# The open TASEP: margin comments on its phase diagram

The totally asymmetric simple exclusion process (TASEP) lives on sites $i=1,\dots,N$ with occupations $n_i=0$ or $1$. A particle jumps to its right neighbour at rate $p$ if that site is empty. Particles enter an empty site 1 at rate $\alpha p$ and leave site $N$ at rate $\beta p$. Throughout, $0<\alpha,\beta\le1$. Until Problem 9 time is measured in units of $1/p$ and length in lattice spacings. We write

$$j(\rho)=\rho(1-\rho)$$

for the current of independently occupied sites of density $\rho$.

## 1. On "the ends act as reservoirs"

**Problem.** Write the balance equations for $\rho_i=\langle n_i\rangle$ and close them in mean field. Why does the left end stand for a density $\alpha$, but the right end for $1-\beta$?

**Solution.** The occupation of site $i$ changes by jumps across its two bonds, so

$$\frac{d\rho_i}{dt}=J_{i-1}-J_i,$$

with

$$J_0=\alpha(1-\rho_1),\qquad J_i=\langle n_i(1-n_{i+1})\rangle,\qquad J_N=\beta\rho_N,$$

where the middle expression holds for $1\le i\le N-1$. The mean-field premise is $\langle n_in_{i+1}\rangle=\rho_i\rho_{i+1}$. Each inner current then becomes the probability of a particle at the start of the bond times the probability of a hole at its end.

The boundary currents take the same form if we add two sites with fixed densities,

$$\rho_0=\rho_{\rm L}=\alpha,\qquad \rho_{N+1}=\rho_{\rm R}=1-\beta .$$

Entry needs a particle in the left reservoir, while exit needs a hole in the right one: $\beta$ is a density of holes. In a stationary state all bonds carry the same current,

$$J=\rho_i(1-\rho_{i+1}),\qquad i=0,\dots,N. \tag{1}$$

These equations keep their form under $\rho_i\to1-\rho_{N+1-i}$ together with $\alpha\leftrightarrow\beta$. This particle–hole symmetry expresses that holes perform the same process from right to left.

## 2. On "the stationary profile is monotonic"

**Problem.** Show that (1) has one solution with densities in $[0,1]$, and that this solution is monotonic.

**Solution.** If $J$ were zero, (1) would give $\rho_1=1$, then $\rho_2=1$, and finally $\rho_N=1$, which contradicts $\beta\rho_N=0$. Hence $J>0$, the densities $\rho_0,\dots,\rho_N$ are positive, and

$$\rho_{i+1}=1-\frac{J}{\rho_i}. \tag{2}$$

Start from $\rho_0=\alpha$ and treat $J$ as a parameter. The right side of (2) increases with $\rho_i$ and decreases with $J$. By induction, each later density is a continuous, strictly decreasing function of $J$ as long as its predecessors are positive.

For $J\to0$ we have $\rho_{N+1}\to1$. As $J$ grows, positivity is lost at $J=\alpha$ at the latest, where $\rho_1$ would vanish. The first density to reach zero is $\rho_{N+1}$, because an earlier one approaching zero would send its successor to $-\infty$. Thus $\rho_{N+1}$ sweeps the interval $[0,1)$ once, and a single value of $J$ gives $\rho_{N+1}=1-\beta$.

Subtracting two successive equations (2) gives

$$\rho_{i+2}-\rho_{i+1}=\frac{J}{\rho_i\rho_{i+1}}\,(\rho_{i+1}-\rho_i).$$

All steps therefore have the same sign. The profile falls for $\rho_{\rm L}>\rho_{\rm R}$, rises for $\rho_{\rm L}<\rho_{\rm R}$, and is flat for $\rho_{\rm L}=\rho_{\rm R}$.

## 3. On "the current is extremal"

**Problem.** Derive the limit of $J$ for $N\to\infty$ without solving the recursion. Why is it a maximum in one case and a minimum in the other?

**Solution.** Split (1) into a drift term and a term that runs down the gradient:

$$J=j(\rho_i)+\rho_i(\rho_i-\rho_{i+1}). \tag{3}$$

Let $\Delta=|\rho_{\rm L}-\rho_{\rm R}|$. The $N+1$ steps have the same sign and their sizes add up to $\Delta$. At least one bond, say $k$, thus has $|\rho_k-\rho_{k+1}|\le\Delta/(N+1)$.

*Falling profile.* Any $\rho$ in $[\rho_{\rm R},\rho_{\rm L}]$ lies within some step, $\rho_{i+1}\le\rho\le\rho_i$. Then $\rho_i\ge\rho$ and $1-\rho_{i+1}\ge1-\rho$, so (1) gives $J\ge j(\rho)$. Applying (3) to bond $k$ gives $J\le j(\rho_k)+\Delta/(N+1)$. Together,

$$\max j\le J\le\max j+\frac{\Delta}{N+1}.$$

*Rising profile.* Now $\rho_i\le\rho\le\rho_{i+1}$, the inequalities reverse, and

$$\min j-\frac{\Delta}{N+1}\le J\le\min j .$$

In both cases the extremum is taken over the densities between the two reservoir values. For $N\to\infty$ the bounds meet, which is the **extremal-current principle**:

$$J_\infty=\begin{cases}\displaystyle\max_{\rho_{\rm R}\le\rho\le\rho_{\rm L}}j(\rho), & \rho_{\rm L}>\rho_{\rm R},\\[2ex] \displaystyle\min_{\rho_{\rm L}\le\rho\le\rho_{\rm R}}j(\rho), & \rho_{\rm L}\le\rho_{\rm R}.\end{cases} \tag{4}$$

In a falling profile the gradient term adds to the drift, so $J$ is at least as large as every $j$ on the way. In a rising profile it subtracts, so $J$ is at most as large as each of them. A long chain contains a nearly flat bond, where the gradient term vanishes in the limit, and this pins $J$ to the extremum.

## 4. On "there are three phases"

**Problem.** Evaluate (4) in the $(\alpha,\beta)$ square.

**Solution.** For $\alpha+\beta\le1$ we need the minimum on $[\alpha,1-\beta]$. Since $j$ is concave, it lies at an end point. Using $j(1-\beta)=j(\beta)$ and

$$j(\alpha)-j(\beta)=(\alpha-\beta)(1-\alpha-\beta),$$

we see that the smaller of the two rates sets the current. That rate is at most $1/2$.

For $\alpha+\beta>1$ we need the maximum on $[1-\beta,\alpha]$. If $\alpha<1/2$, then $j$ increases over the whole interval and the maximum is $j(\alpha)$; here $\beta>1/2>\alpha$. If $\beta<1/2$, then $j$ decreases over the interval and the maximum is $j(\beta)$. Otherwise the interval contains $1/2$, and the maximum is $1/4$.

All cases, borders included, combine into

$$J_\infty=m(1-m),\qquad m=\min(\alpha,\beta,1/2). \tag{5}$$

| Phase | Region | $J_\infty$ |
|---|---|---|
| low density | $\alpha<\min(\beta,1/2)$ | $\alpha(1-\alpha)$ |
| high density | $\beta<\min(\alpha,1/2)$ | $\beta(1-\beta)$ |
| maximal current | $\alpha,\beta>1/2$ | $1/4$ |

The line $\alpha+\beta=1$, where (4) switches from minimum to maximum, is no phase boundary. The slope of the profile changes sign there, while the formula for the current stays the same on both sides.

## 5. On "the bulk takes the density of one reservoir"

**Problem.** A current below $1/4$ belongs to two densities. Decide which one fills the chain, and find the thickness of the boundary layer.

**Solution.** For $J<1/4$ the map (2) has the fixed points

$$\rho_\pm=\tfrac12\left(1\pm\sqrt{1-4J}\right),\qquad \rho_++\rho_-=1,\qquad \rho_+\rho_-=J.$$

With these relations, (2) gives $\rho_{i+1}-\rho_-=\rho_+(\rho_i-\rho_-)/\rho_i$ and $\rho_+-\rho_{i+1}=\rho_-(\rho_+-\rho_i)/\rho_i$. Their quotient is a linear recursion:

$$u_i=\frac{\rho_i-\rho_-}{\rho_+-\rho_i},\qquad u_{i+1}=q\,u_i,\qquad q=\frac{\rho_+}{\rho_-}>1. \tag{6}$$

In the low-density phase, (5) implies $\rho_-\to\alpha$ and $\rho_+\to1-\alpha$. At the exit,

$$u_{N+1}\to u_{\rm R}=\frac{1-\alpha-\beta}{\beta-\alpha},$$

which is finite. Hence $u_i=u_{N+1}\,q^{-(N+1-i)}$ decays away from the exit, and the bulk density is $\rho_{\rm b}=\alpha$. The boundary layer sits at the exit and has the decay length

$$\xi=\frac{1}{\ln[(1-\alpha)/\alpha]}. \tag{7}$$

The identity $j(\alpha)-J=u_0(\rho_+-\alpha)^2$ also gives the approach to the limit at large $N$:

$$j(\alpha)-J\simeq(1-2\alpha)^2\,u_{\rm R}\,e^{-(N+1)/\xi}.$$

By particle–hole symmetry the high-density phase has $\rho_{\rm b}=1-\beta$. Its layer sits at the entrance, with $\beta$ replacing $\alpha$ in (7).

On the line $\alpha=\beta<1/2$ the profile rises, so $J<j(\alpha)$ and $u_0>0$. The boundary values give $u_0u_{N+1}=1$, whence $u_i=q^{\,i-(N+1)/2}$ and

$$\rho_i=\frac12+\frac{\rho_+-\rho_-}{2}\tanh\left[\frac{\ln q}{2}\left(i-\frac{N+1}{2}\right)\right].$$

In the mean-field solution the two phases coexist here, joined by a wall in the middle of the chain.

## 6. On "the maximal-current phase forgets its boundaries"

**Problem.** Solve (2) for $\alpha,\beta>1/2$ and find the bulk density. Then classify the transitions between the three phases.

**Solution.** The profile falls strictly and passes through $1/2$, so $J>1/4$ and there is no real fixed point. Put

$$J=\frac{1}{4\cos^2\theta},\qquad \rho_i=\frac12-\frac12\tan\theta\,\tan x_i,$$

with $0<\theta<\pi/2$ and $|x_i|<\pi/2$. By the addition theorem, (2) becomes $\tan x_{i+1}=\tan(x_i+\theta)$. Positivity of $\rho_i$ means $x_i+\theta<\pi/2$, so $x_{i+1}=x_i+\theta$. The two boundary values then require

$$(N+1)\,\theta=\arctan\frac{2\alpha-1}{\tan\theta}+\arctan\frac{2\beta-1}{\tan\theta}. \tag{8}$$

The right side is below $\pi$, so $\theta\to0$ for $N\to\infty$. Both arctangents then tend to $\pi/2$, and

$$J-\frac14=\frac{\tan^2\theta}{4}\simeq\frac{\pi^2}{4(N+1)^2}.$$

At a fixed fraction $s=i/(N+1)$ of the length, $0<s<1$, we have $x_i\to\pi(s-1/2)$. The deviation $\rho_i-1/2$ is therefore of order $1/N$, and $\rho_{\rm b}=1/2$. Both boundary rates have dropped out of the bulk density and of the leading correction to the current.

To classify the transitions, increase $\alpha$ at fixed $\beta$.

- For $\beta<1/2$, the bulk density jumps from $\beta$ to $1-\beta$ at $\alpha=\beta$, and $\partial J_\infty/\partial\alpha$ jumps from $1-2\beta$ to zero. The transition is of first order.
- For $\beta>1/2$, the density and $\partial J_\infty/\partial\alpha$ are continuous at $\alpha=1/2$, while $\partial^2J_\infty/\partial\alpha^2$ jumps from $-2$ to zero. The transition is continuous, and (7) diverges as $\xi\simeq1/[2(1-2\alpha)]$.

Symmetry gives the continuous transition at $\beta=1/2$, $\alpha>1/2$. The three lines meet at $\alpha=\beta=1/2$.

## 7. On "the boundaries select the bulk"

**Problem.** Find the velocities of a small disturbance and of a wall, and use them to interpret the selection rule (4).

**Solution.** Insert $\rho_i=\rho+\delta_i$ into the mean-field balance equation and keep linear terms:

$$\frac{d\delta_i}{dt}=(1-\rho)\,\delta_{i-1}+\rho\,\delta_{i+1}-\delta_i .$$

This is the equation of a random walk with rate $1-\rho$ to the right and $\rho$ to the left. A disturbance thus drifts at $1-2\rho=j'(\rho)$.

Now take a wall of fixed shape, far from the ends, with density $\rho_{\rm L}$ on its left and $\rho_{\rm R}$ on its right. If it moves at velocity $v$, the particle number in a window around it changes at the mean rate $v(\rho_{\rm L}-\rho_{\rm R})$. This must equal the net inflow $j(\rho_{\rm L})-j(\rho_{\rm R})$, so

$$v=1-\rho_{\rm L}-\rho_{\rm R}=\beta-\alpha,$$

and

$$j'(\rho_{\rm L})-v=v-j'(\rho_{\rm R})=\rho_{\rm R}-\rho_{\rm L}.$$

For a rising step, disturbances run into the wall from both sides. The wall travels to the exit if $\alpha<\beta$ and to the entrance if $\alpha>\beta$. In either case it leaves behind the density with the smaller current, which is the minimum in (4).

For a falling step, disturbances run away from it on both sides. In the long-wave description $\partial_t\rho+j'(\rho)\,\partial_x\rho=0$, each density level travels at its own velocity, and the step spreads. If the level $1/2$ is present, it stays at rest and fills the chain. Otherwise all levels move the same way and leave behind the reservoir density nearer to $1/2$. This is the maximum in (4).

## 8. On "neighbouring sites are independent"

**Problem.** Show that on the line $\alpha+\beta=1$ the mean-field premise holds for the stochastic process itself, at every $N$.

**Solution.** Set $\rho=\alpha=1-\beta$. Give a configuration with $M$ particles the probability $P=\rho^M(1-\rho)^{N-M}$, and add up its gains and losses in the master equation.

Inner jumps conserve $M$. The configuration is entered through each neighbouring pair $01$ and left through each pair $10$. The numbers of these pairs differ by $n_N-n_1$, so the inner bonds contribute $(n_N-n_1)P$.

The entrance contributes

$$\left[n_1\,\alpha\,\frac{1-\rho}{\rho}-(1-n_1)\,\alpha\right]P=(n_1-\rho)P,$$

and the exit contributes

$$\left[(1-n_N)\,\beta\,\frac{\rho}{1-\rho}-n_N\,\beta\right]P=(\rho-n_N)P.$$

The three terms add to zero, so $P$ is stationary. Every configuration can be emptied and can be reached from the empty chain. The Markov chain is thus finite and irreducible, and its stationary distribution is unique. On this line the sites are independent and $J=\alpha(1-\alpha)$. Away from it, the results above rest on the mean-field premise.

## 9. Oxygen vacancies drifting along a filament in TiO₂

**Problem.** Model a filament as one row of $N=$ 30 oxygen sites along the $c$ axis of rutile, with the vacancies as particles. For the spacing take the lattice constant $c=$ 2.95889 Å (compiled value at 295 K, Burdett 1987). The contacts lie one spacing beyond the end sites, so they are 9.17 nm apart. The temperature is $T=$ 300 K. The model has these premises:

- A vacancy has the assumed charge $ze$ with $z=$ 2, where $e$ is the elementary charge. Vacancies interact by exclusion and in no other way.
- The voltage $V$ falls uniformly over the $N+1$ bonds.
- Jumps follow the Arrhenius law, with an assumed attempt frequency $\nu=$ 10¹³ s⁻¹ and an assumed barrier $E_{\rm m}=$ 0.6 eV located midway between sites. Jumps against the field are omitted.
- The anode injects vacancies at rate $\Gamma_{\rm in}$ and the cathode removes them at rate $\Gamma_{\rm out}$, both independent of $V$. Filament A has the assumed rates $\Gamma_{\rm in}=$ 2 × 10⁴ s⁻¹ and $\Gamma_{\rm out}=$ 3 × 10⁴ s⁻¹. In filament B they are interchanged.

Find the mean-field phase, bulk density and vacancy flux at 3 V and at 4 V, and the voltage of the transition between them. All results are those of this model.

**Solution.** A forward jump lowers the energy by $w=zeV/(N+1)$ and has its barrier reduced by $w/2$. For $w<2E_{\rm m}$,

$$p=\nu\exp\left(-\frac{E_{\rm m}-w/2}{k_{\rm B}T}\right),\qquad \alpha=\frac{\Gamma_{\rm in}}{p},\qquad \beta=\frac{\Gamma_{\rm out}}{p}.$$

The omitted backward rate would be $p\,e^{-w/k_{\rm B}T}$, a fraction 5.6 × 10⁻⁴ of $p$ at the lower voltage and 4.6 × 10⁻⁵ at the higher one.

Raising $V$ increases $p$ and moves the point $(\alpha,\beta)$ along a straight line towards the origin. Let $\Gamma$ be the smaller contact rate. By (5), the flux $\Phi=pJ_\infty$ of a long chain is

$$\Phi=\begin{cases}p/4, & p\le2\Gamma,\\[1ex] \Gamma\,(1-\Gamma/p), & p\ge2\Gamma.\end{cases} \tag{9}$$

The condition $p=2\Gamma$ gives the transition voltage

$$V_{\rm c}=\frac{2(N+1)}{ze}\left[E_{\rm m}+k_{\rm B}T\ln\frac{2\Gamma}{\nu}\right],$$

which is 3.10 V for both filaments. The premise $\alpha,\beta\le1$ requires $p$ to be at least the larger contact rate. This holds above 2.87 V, and so at both voltages.

The ionic current is $I=ze\Phi$, and the mean speed of a vacancy in the bulk is $v_{\rm d}=c\,\Phi/\rho_{\rm b}$.

| | A at 3 V | A at 4 V | B at 4 V |
|---|---|---|---|
| $p$ (s⁻¹) | 3.52 × 10⁴ | 1.22 × 10⁵ | 1.22 × 10⁵ |
| $\alpha$ | 0.569 | 0.163 | 0.245 |
| $\beta$ | 0.853 | 0.245 | 0.163 |
| phase | maximal current | low density | high density |
| $\rho_{\rm b}$ | 1/2 | 0.163 | 0.837 |
| $\Phi$ (s⁻¹) | 8790 | 1.67 × 10⁴ | 1.67 × 10⁴ |
| $I$ (A) | 2.82 × 10⁻¹⁵ | 5.36 × 10⁻¹⁵ | 5.36 × 10⁻¹⁵ |
| $v_{\rm d}$ (m/s) | 5.20 × 10⁻⁶ | 3.03 × 10⁻⁵ | 5.92 × 10⁻⁶ |

At 3 V filament B has $\alpha$ and $\beta$ interchanged and otherwise shares the first column. For the finite chain at this voltage, (8) gives $\theta=$ 0.0805 and a mean-field flux 0.65 % above $p/4$. At 4 V the boundary layer (7) has $\xi=$ 0.61 spacings, so the chain is 49 decay lengths long. The layer lies at the cathode in A and at the anode in B.

Below $V_{\rm c}$ the row is half filled, and its flux is set by the jump rate in the oxide. Above $V_{\rm c}$ the slower contact takes control, and (9) keeps the flux below $\Gamma$: between the two voltages $p$ grows by a factor 3.48, but $\Phi$ by a factor 1.90. The two filaments carry the same ionic current in opposite states. Slow injection depletes filament A to a vacancy fraction of 0.163, while slow removal fills filament B to 0.837.

The flux (9), common to both filaments, is plotted against the voltage on a logarithmic flux scale, for $T=$ 300 K and $\Gamma=$ 2 × 10⁴ s⁻¹. Up to $V_{\rm c}=$ 3.10 V it follows the straight Arrhenius line $p/4$ of the maximal-current phase. It then leaves this line without a kink, since the transition is continuous, and bends over towards the rate $\Gamma$ of the slower contact.

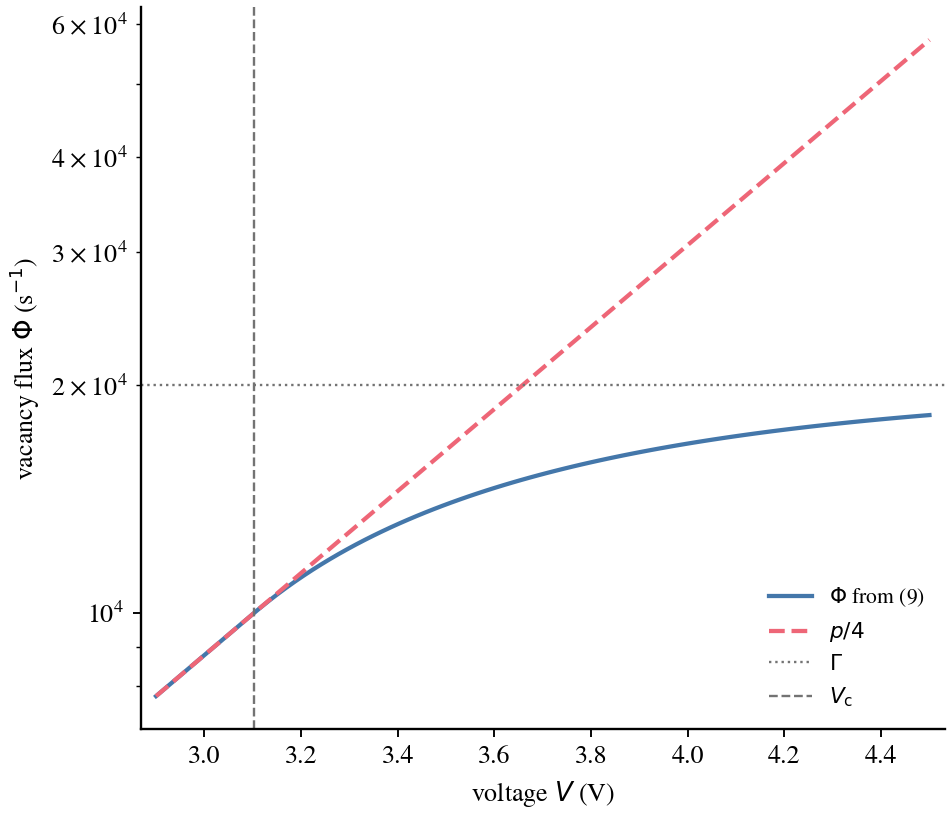

